# Energy in the breathing of a wave packet

A Gaussian packet in a harmonic well stays Gaussian, but its width $\sigma$ can oscillate. The figure shows the exact motion for a model particle of mass $m=1$ u in a well of frequency $\omega$, with $\hbar\omega=0.30$ eV. The packet starts narrower than the ground state.

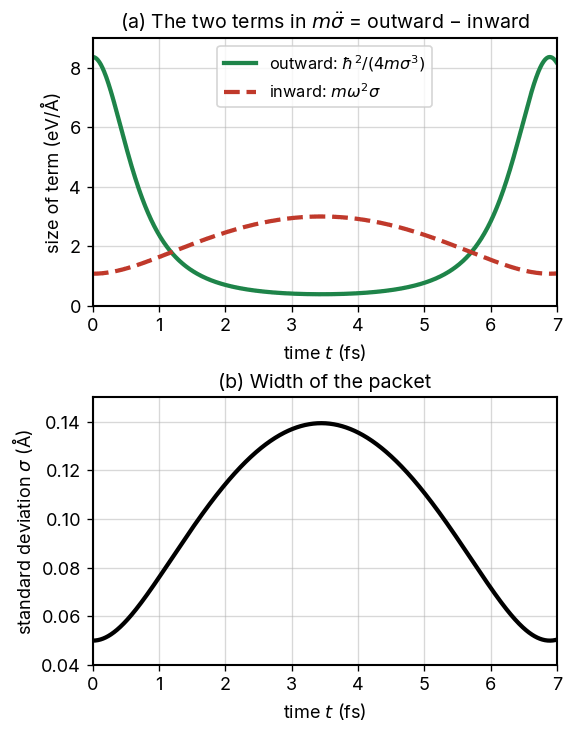

Apart from the motion of its centre, the packet has the energy

$$
E=\frac{m\dot\sigma^2}{2}+\frac{\hbar^2}{8m\sigma^2}+\frac{m\omega^2\sigma^2}{2}.
$$

The last two terms act as a potential for $\sigma$, and panel (a) shows the two opposing forces derived from it. Where the curves cross, this potential has its minimum, so the packet momentarily has the ground-state width. Each potential term equals its force times $\sigma/2$. Multiply the height of the first crossing by the width directly below it in panel (b): the product is about 0.15 eV, the zero-point energy $\hbar\omega/2$.

The ground state would remain at this width, but the black curve passes through it at its steepest. A tangent there rises by about 0.04 Å per femtosecond. With $m=104$ eV fs²/Å², the energy above the zero-point value is

$$
\frac{m\dot\sigma^2}{2}\approx\frac{104\,(0.04)^2}{2}\ \text{eV}\approx0.08\ \text{eV}.
$$

The total is therefore about 0.23 eV. The left edge of the figure provides a check. There $\dot\sigma=0$, and half the sum of the two heights in panel (a), times the initial width, gives 0.24 eV, which agrees within reading accuracy.

At the crossing, the position density has exactly the shape of the ground-state density. The extra energy resides in the phase of the wavefunction, which varies quadratically about the centre and describes a local velocity $(\dot\sigma/\sigma)y$ at distance $y$ from it. Averaging $my^2\dot\sigma^2/(2\sigma^2)$ over the density gives $m\dot\sigma^2/2$. At the second crossing this flow is reversed, while its energy is the same.